**Problem.** A code tabulates the monopole repulsion $R^0$ for $2p_{1/2}^2$ and $2p_{3/2}^2$ at $Z=40$, using unscreened point-nucleus orbitals. Each integral may fall at most 1% below its full Dirac value. Choose the simplest adequate radial density for each: nonrelativistic, Dirac with the small-component product $QQ$ dropped (no renormalization), or full Dirac, in order of increasing effort.

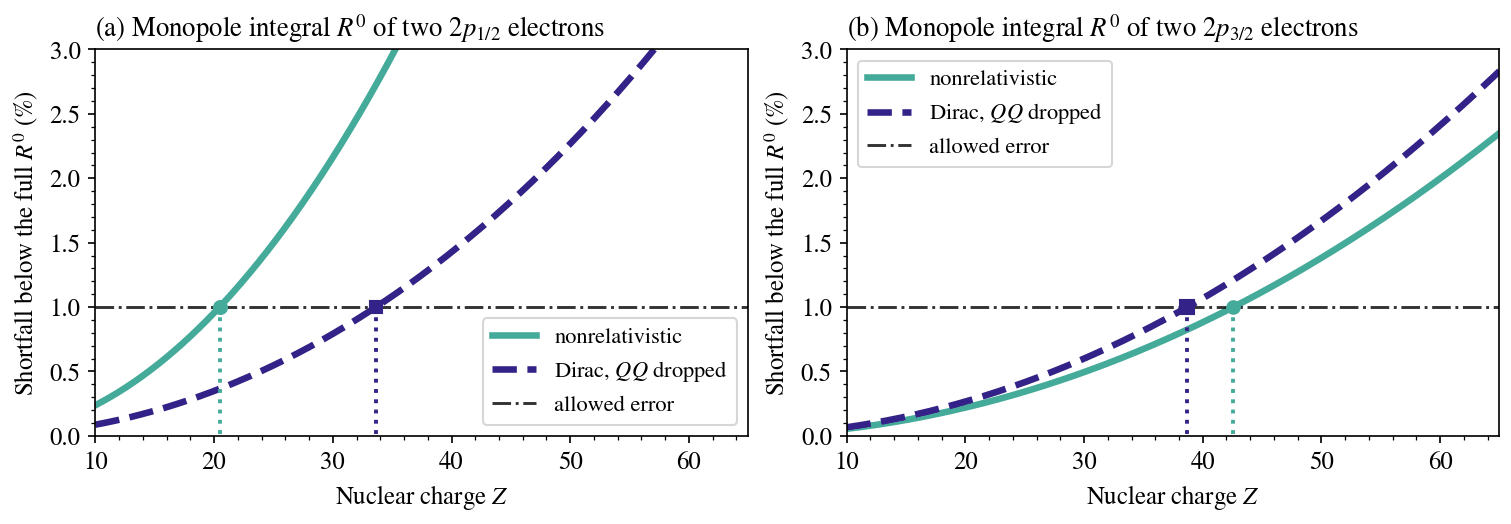

**Solution.** Draw a vertical at $Z=40$ in both panels.

In (a), the teal curve has already left the frame and the dashed one stands near 1.4%. $2p_{1/2}^2$ needs the full density.

In (b), the vertical passes between the two markers: only one approximation is still below the line, and it is the simplest. Use nonrelativistic orbitals for $2p_{3/2}^2$.

**Why the order reverses.** Dropping $QQ$ removes the small-component charge from both densities. The dashed reading in (b), about 1.1%, therefore implies a charge loss of about 0.5% per electron. The nonrelativistic orbital keeps unit charge but misses the relativistic contraction, which is weak for $2p_{3/2}$ and strong for $2p_{1/2}$.

**Variant.** If one approximation must serve both integrals over the widest range of $Z$, drop $QQ$. The square in (a) sets the ceiling; round its $Z$ down.